\section*{Logarithmic growth of bond energy: comments on the derivation}

\paragraph{The claim and its premises.}
Two hydrophilic silicon wafers face each other with silanol groups. A bond-forming site is a facing pair of such groups that can convert to a siloxane bridge,
\begin{equation}
\mathrm{Si{-}OH + HO{-}Si \rightarrow Si{-}O{-}Si + H_2O}.
\label{eq:reaction}
\end{equation}
The time law follows from five premises about a model interface.
\begin{enumerate}
\item The temperature $T$ is constant from $t=0$ on, and at $t=0$ every site is unconverted.
\item A site with barrier $E$ converts irreversibly and independently of the others, with rate constant $r(E)=\nu e^{-E/k_BT}$. The prefactor $\nu$ is the same for all sites.
\item The barriers are spread uniformly from $E_1$ to $E_2$, with width $\Delta E=E_2-E_1>0$.
\item Each conversion adds the same amount to the bond energy, whatever its barrier was.
\item Neither $\nu$ nor the barriers depend on $T$. This premise enters when temperatures are compared.
\end{enumerate}
Let $X(t)$ be the converted fraction of all sites. The claim is that, well inside the range of barriers,
\begin{equation}
X(t)\simeq\frac{k_BT\,[\ln(\nu t)+\gamma]-E_1}{\Delta E},
\label{eq:law}
\end{equation}
where $\ln$ is the natural logarithm and $\gamma=\lim_{n\to\infty}(\sum_{j=1}^{n}1/j-\ln n)$ is Euler's constant, 0.5772 to four figures. The comments below derive this law, give ``well inside'' a precise meaning, and carry the result over to the bond energy.

\paragraph{Comment 1: from one barrier to the whole interface.}
Take the sites whose barrier is $E$, and let $q(E,t)$ be the fraction of them still unconverted. The second premise gives $\partial q/\partial t=-r(E)\,q$, and the first gives $q(E,0)=1$. Hence $q=e^{-r(E)t}$. The converted fraction at this barrier is
\begin{equation}
p(E,t)=1-e^{-u},\qquad u=\nu t\,e^{-E/k_BT}.
\label{eq:p}
\end{equation}
The dimensionless number $u$ is the time measured in units of the mean waiting time $1/r(E)$. A uniform spread means that a fraction $dE/\Delta E$ of all sites lies between $E$ and $E+dE$. Summing over the barriers gives
\begin{equation}
X(t)=\frac{1}{\Delta E}\int_{E_1}^{E_2}p(E,t)\,dE .
\label{eq:X}
\end{equation}
Each class of sites decays exponentially. The logarithm comes from the sum over classes, as the next comment shows.

\paragraph{Comment 2: the change of variable, with its sign.}
At fixed $t$, equation (\ref{eq:p}) gives $\ln u=\ln(\nu t)-E/k_BT$, so $dE=-k_BT\,du/u$. The limits become
\begin{equation}
u_1=\nu t\,e^{-E_1/k_BT},\qquad u_2=\nu t\,e^{-E_2/k_BT},
\label{eq:limits}
\end{equation}
with $u_1>u_2$, because the lower barrier has the larger rate. The minus sign in $dE$ is absorbed by exchanging the limits:
\begin{equation}
X=\frac{k_BT}{\Delta E}\int_{u_2}^{u_1}\frac{1-e^{-u}}{u}\,du
=\frac{k_BT}{\Delta E}\,[F(u_1)-F(u_2)],
\label{eq:XF}
\end{equation}
where
\begin{equation}
F(z)=\int_0^z\frac{1-e^{-u}}{u}\,du .
\label{eq:F}
\end{equation}
The integrand of $F$ tends to 1 as $u\to0$, so the integral converges at its lower limit. Splitting the fraction into $1/u$ and $e^{-u}/u$ from the start would produce two integrals that each diverge at zero. The split has to wait until the region near zero has been set apart.

\paragraph{Comment 3: where Euler's constant comes from.}
For a positive integer $n$, substitute $v=1-u/n$ in the following integral:
\begin{equation}
\int_0^n\frac{1-(1-u/n)^n}{u}\,du=\int_0^1\frac{1-v^n}{1-v}\,dv
=\sum_{j=1}^{n}\frac1j .
\label{eq:harmonic}
\end{equation}
The last step uses $(1-v^n)/(1-v)=1+v+\dots+v^{n-1}$, integrated term by term. Now split the left side at $u=1$ and subtract $\ln n=\int_1^n du/u$:
\begin{equation}
\sum_{j=1}^{n}\frac1j-\ln n=\int_0^1\frac{1-(1-u/n)^n}{u}\,du-\int_1^n\frac{(1-u/n)^n}{u}\,du .
\label{eq:split}
\end{equation}
As $n\to\infty$, $(1-u/n)^n\to e^{-u}$ for every fixed $u$. Dominated convergence allows the limit to be taken under both integrals, for these reasons:
\begin{itemize}
\item On $0<u\le1$, Bernoulli's inequality $(1-u/n)^n\ge1-u$ keeps the first integrand between 0 and 1.
\item On $1\le u\le n$, the inequality $\ln(1-s)\le-s$ gives $(1-u/n)^n\le e^{-u}$. The second integrand is therefore bounded by $e^{-u}/u$, which is integrable up to infinity.
\end{itemize}
The left side tends to $\gamma$ by definition, so
\begin{equation}
\gamma=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .
\label{eq:gamma}
\end{equation}

\paragraph{Comment 4: the law with its remainder.}
Define the tail integral
\begin{equation}
R(z)=\int_z^\infty\frac{e^{-u}}{u}\,du,\qquad z>0 .
\label{eq:R}
\end{equation}
Write $F(z)$ as the integral from 0 to 1 plus the integral from 1 to $z$. In the second part the fraction may be split, since $u=0$ is excluded:
\begin{equation}
F(z)=\int_0^1\frac{1-e^{-u}}{u}\,du+\ln z-\int_1^z\frac{e^{-u}}{u}\,du .
\label{eq:Fsplit}
\end{equation}
The last integral equals $R(1)-R(z)$. With equation (\ref{eq:gamma}) this becomes
\begin{equation}
F(z)=\ln z+\gamma+R(z).
\label{eq:Fid}
\end{equation}
For $z<1$ the same steps hold with oriented integrals, so the identity covers every $z>0$. Apply it to $F(u_1)$ in equation (\ref{eq:XF}), leave $F(u_2)$ as it stands, and use $\ln u_1=\ln(\nu t)-E_1/k_BT$:
\begin{equation}
X=\frac{k_BT[\ln(\nu t)+\gamma]-E_1}{\Delta E}
+\frac{k_BT}{\Delta E}\,[R(u_1)-F(u_2)] .
\label{eq:full}
\end{equation}
No approximation has been made up to here. The first term is the claimed law, and the second is its whole error.

The upper barrier $E_2$ enters the first term through the normalisation $\Delta E$. Its other effect is $F(u_2)$, the amount that the law counts beyond the upper edge, where there are no sites.

\paragraph{Comment 5: what ``well inside'' means.}
Choose a margin $m>0$ and require
\begin{equation}
E_1+m\,k_BT\le k_BT\ln(\nu t)\le E_2-m\,k_BT .
\label{eq:window}
\end{equation}
By equation (\ref{eq:limits}) this is the same as $u_1\ge e^{m}$ and $u_2\le e^{-m}$. The two parts of the remainder are then bounded:
\begin{equation}
0<R(u_1)<\frac{e^{-u_1}}{u_1}<e^{-m},\qquad 0<F(u_2)<u_2\le e^{-m}.
\label{eq:bounds}
\end{equation}
The first bound replaces $1/u$ by its largest value $1/u_1$ in the tail integral. The second uses $1-e^{-u}<u$ for $u>0$. The difference of two numbers that both lie between 0 and $e^{-m}$ is smaller than $e^{-m}$ in magnitude. The error of the law (\ref{eq:law}) therefore satisfies
\begin{equation}
|\delta X|<\frac{k_BT}{\Delta E}\,e^{-m}.
\label{eq:error}
\end{equation}
The window (\ref{eq:window}) has length $\Delta E/k_BT-2m$ on the axis of $\ln t$. It is empty unless $\Delta E\ge 2m\,k_BT$, so a logarithmic regime with margin $m$ needs a spread of barriers at least that wide.

\paragraph{Comment 6: the moving front, and why it sits above $k_BT\ln(\nu t)$.}
A short argument for the law declares all sites below $E^*=k_BT\ln(\nu t)$ converted and all sites above it unconverted. This yields the logarithm but loses $\gamma$. The loss can be located. At $E=E^*$ one has $u=1$, so a fraction $1-1/e$, or 0.632, of the sites there has converted. Above $E^*$ some sites have converted, and below it some have not. Extend $p$ to all real $E$ and compare the two areas with the substitution of Comment 2:
\begin{equation}
\int_{E^*}^{\infty}p\,dE-\int_{-\infty}^{E^*}(1-p)\,dE
=k_BT\left[\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du\right]=\gamma k_BT .
\label{eq:area}
\end{equation}
The smooth profile thus covers more area than the step at $E^*$, by $\gamma k_BT$. A step that covers the same area stands at
\begin{equation}
E_s=k_BT\,[\ln(\nu t)+\gamma],
\label{eq:Es}
\end{equation}
and the law reads $X\simeq(E_s-E_1)/\Delta E$.

The profile also has a definite width. Conversion of nine tenths requires $u=\ln 10$, and conversion of one tenth requires $u=\ln(10/9)$. The corresponding barriers differ by
\begin{equation}
w=k_BT\ln\frac{\ln 10}{\ln(10/9)},
\label{eq:width}
\end{equation}
which is 3.08 times $k_BT$. Since $p$ depends on $E$ and $t$ through $(E-E^*)/k_BT$ alone, the front moves up in energy at constant shape during the anneal.

\paragraph{Comment 7: the slope needs its own proof.}
A small error in $X$ does not by itself guarantee a small error in its derivative. The slope is therefore taken from equation (\ref{eq:XF}), before any approximation. Both $u_1$ and $u_2$ are proportional to $t$, so $du_i/d\ln t=u_i$. With $F'(u)=(1-e^{-u})/u$,
\begin{equation}
\frac{dX}{d\ln t}=\frac{k_BT}{\Delta E}\,[(1-e^{-u_1})-(1-e^{-u_2})]
=\frac{k_BT}{\Delta E}\,[e^{-u_2}-e^{-u_1}] .
\label{eq:slope}
\end{equation}
The bracket lies between 0 and 1. Inside the window (\ref{eq:window}) it falls short of 1 by $(1-e^{-u_2})+e^{-u_1}$, which is less than $2e^{-m}$. The slope is therefore $k_BT/\Delta E$ up to a relative error below $2e^{-m}$, and straightness on the axis of $\ln t$ is proved separately from the value of $X$.

\paragraph{Comment 8: the two ends of the curve.}
As $t\to0$, the right side of (\ref{eq:law}) tends to $-\infty$, whereas $X(0)=0$. There is no contradiction, because such times violate the window. When $u_1\ll1$, the expansion $F(u)=u-u^2/4+\dots$ turns equation (\ref{eq:XF}) into
\begin{equation}
X\simeq\frac{k_BT}{\Delta E}\,(u_1-u_2),
\label{eq:early}
\end{equation}
which is proportional to $t$. At the other end, apply the identity (\ref{eq:Fid}) to both $F(u_1)$ and $F(u_2)$. The constants $\gamma$ cancel, and $\ln(u_1/u_2)=\Delta E/k_BT$, so
\begin{equation}
X=1-\frac{k_BT}{\Delta E}\,[R(u_2)-R(u_1)] .
\label{eq:late}
\end{equation}
Since $R$ decreases and $u_2<u_1$, the bracket is positive and $X<1$. It vanishes as $t\to\infty$, so conversion saturates at 1. The full curve thus starts linearly in $t$, passes through the logarithmic stretch if the barriers are spread widely enough, and levels off.

\paragraph{Comment 9: from converted fraction to bond energy.}
Let $W$ be the energy per unit bonded area needed to separate the wafers, with both new surfaces counted together. Let there be $N$ sites per unit area. An unconverted site contributes $a$ to $W$, and a converted one contributes $b>a$. The contributions add:
\begin{equation}
W=N[(1-X)a+Xb]=W_0+(W_f-W_0)X,
\label{eq:W}
\end{equation}
with $W_0=Na$ before the anneal and $W_f=Nb$ at complete conversion. The fourth premise is used here: if $b$ varied with $E$, it would have to stay under the integral (\ref{eq:X}). Inserting the law gives the bond energy,
\begin{equation}
W(t)\simeq W_0+(W_f-W_0)\,\frac{k_BT[\ln(\nu t)+\gamma]-E_1}{\Delta E} .
\label{eq:Wlaw}
\end{equation}
One decade of time adds $\ln10$ to $\ln t$, so the gain per decade is
\begin{equation}
S=\frac{(W_f-W_0)\,k_BT\ln10}{\Delta E} .
\label{eq:decade}
\end{equation}
Neither $\nu$ nor $\gamma$ appears in $S$. They fix the height of the line.

\paragraph{Comment 10: what a change of temperature does.}
By the fifth premise, equation (\ref{eq:Wlaw}) at fixed $t$ is linear in $T$. Equal steps in temperature give equal steps in bond energy as long as each anneal stays in its window. On the axis of $\ln t$ the lines for different temperatures have different slopes. Extended beyond their windows, they all meet where $\ln(\nu t)+\gamma=0$, that is, at
\begin{equation}
t_c=\frac{e^{-\gamma}}{\nu},\qquad W_c=W_0-(W_f-W_0)\frac{E_1}{\Delta E} .
\label{eq:cross}
\end{equation}
The crossing is a property of the extended lines, not a state of the interface. It determines $\nu$ from two isotherms. If $\gamma$ is left out of the law, the same crossing is read as $1/\nu$, and the prefactor comes out too large by the factor $e^\gamma$, which is 1.78.

Solving the law for the time at which a chosen fraction $X$ is reached gives
\begin{equation}
t_X=\frac{e^{-\gamma}}{\nu}\exp\frac{E_1+X\Delta E}{k_BT} .
\label{eq:tX}
\end{equation}
A plot of $\ln t_X$ against $1/k_BT$ has slope $E_1+X\Delta E$. The apparent activation energy therefore rises with the conversion chosen for the plot, although no single barrier changes.

\paragraph{Comment 11: successive anneals do not start afresh.}
If $T$ varies with time, the rate equation of Comment 1 integrates to $p=1-e^{-u}$ with
\begin{equation}
u(E,t)=\nu\int_0^t e^{-E/k_BT(t')}\,dt' .
\label{eq:history}
\end{equation}
Successive holds add their contributions to $u$, not to $X$. The law (\ref{eq:law}) applies to a single hold. A freshly joined pair for each temperature meets the premise that every site is unconverted at $t=0$.

\paragraph{Numerical illustration.}
Three model pairs of hydrophilic silicon wafers are annealed separately for two hours (7200 s), at 100, 200 and 300 $^\circ$C. Heating and cooling times are left out. The assumed parameters are a prefactor $\nu$ of 10¹³ s$^{-1}$, barriers from 1.0 to 2.3 eV, and bond energies $W_0$ of 0.1 J/m$^2$ and $W_f$ of 2.5 J/m$^2$. The results belong to this model.

First, $\ln(\nu t)+\gamma$ is 39.39. Multiplication by $k_BT$ gives the front position $E_s$, and equations (\ref{eq:law}), (\ref{eq:Wlaw}) and (\ref{eq:decade}) give the other entries. The column $X_{\mathrm{int}}$ is the integral (\ref{eq:X}) evaluated numerically.

\begin{center}
\begin{tabular}{ccccccc}
\hline
anneal & $k_BT$ & $E_s$ & $X$ & $X_{\mathrm{int}}$ & $W$ & $S$ \\
($^\circ$C) & (meV) & (eV) & & & (J/m$^2$) & (J/m$^2$) \\
\hline
100 & 32.2 & 1.27 & 0.2051 & 0.2051 & 0.592 & 0.137 \\
200 & 40.8 & 1.61 & 0.4663 & 0.4663 & 1.22 & 0.173 \\
300 & 49.4 & 1.95 & 0.7274 & 0.7274 & 1.85 & 0.210 \\
\hline
\end{tabular}
\end{center}

The lower edge of the window is most restrictive for the coolest anneal, and the upper edge for the hottest. The margin shared by all three is $m$ = 7.72. Equation (\ref{eq:error}), with the largest $k_BT$, then bounds the error of every $X$ in the table by 1.7 × 10⁻⁵. At 200 $^\circ$C the model pair gains 0.173 J/m$^2$ for each tenfold longer hold within the window, while raising the two-hour anneal from 200 to 300 $^\circ$C gains 0.627 J/m$^2$.

Hold time $t$ is varied in the plot of the converted fraction from the integral (\ref{eq:X}) and from the law (\ref{eq:law}), with the temperature fixed at 200 $^\circ$C, $\nu$ at 10¹³ s$^{-1}$ and the barriers spread from 1.0 to 2.3 eV. The two curves run together while $E^*=k_BT\ln(\nu t)$ lies well between $E_1$ and $E_2$, whose crossing times are marked. Outside this range the law continues below 0 and above 1, whereas the integral flattens towards these limits.

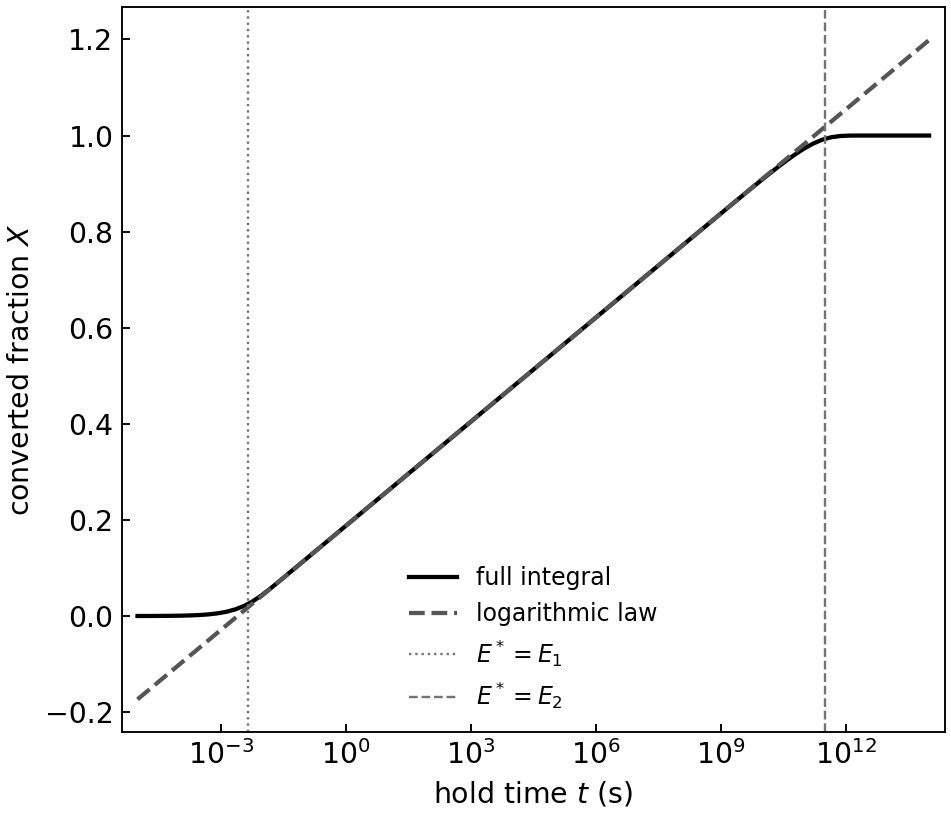

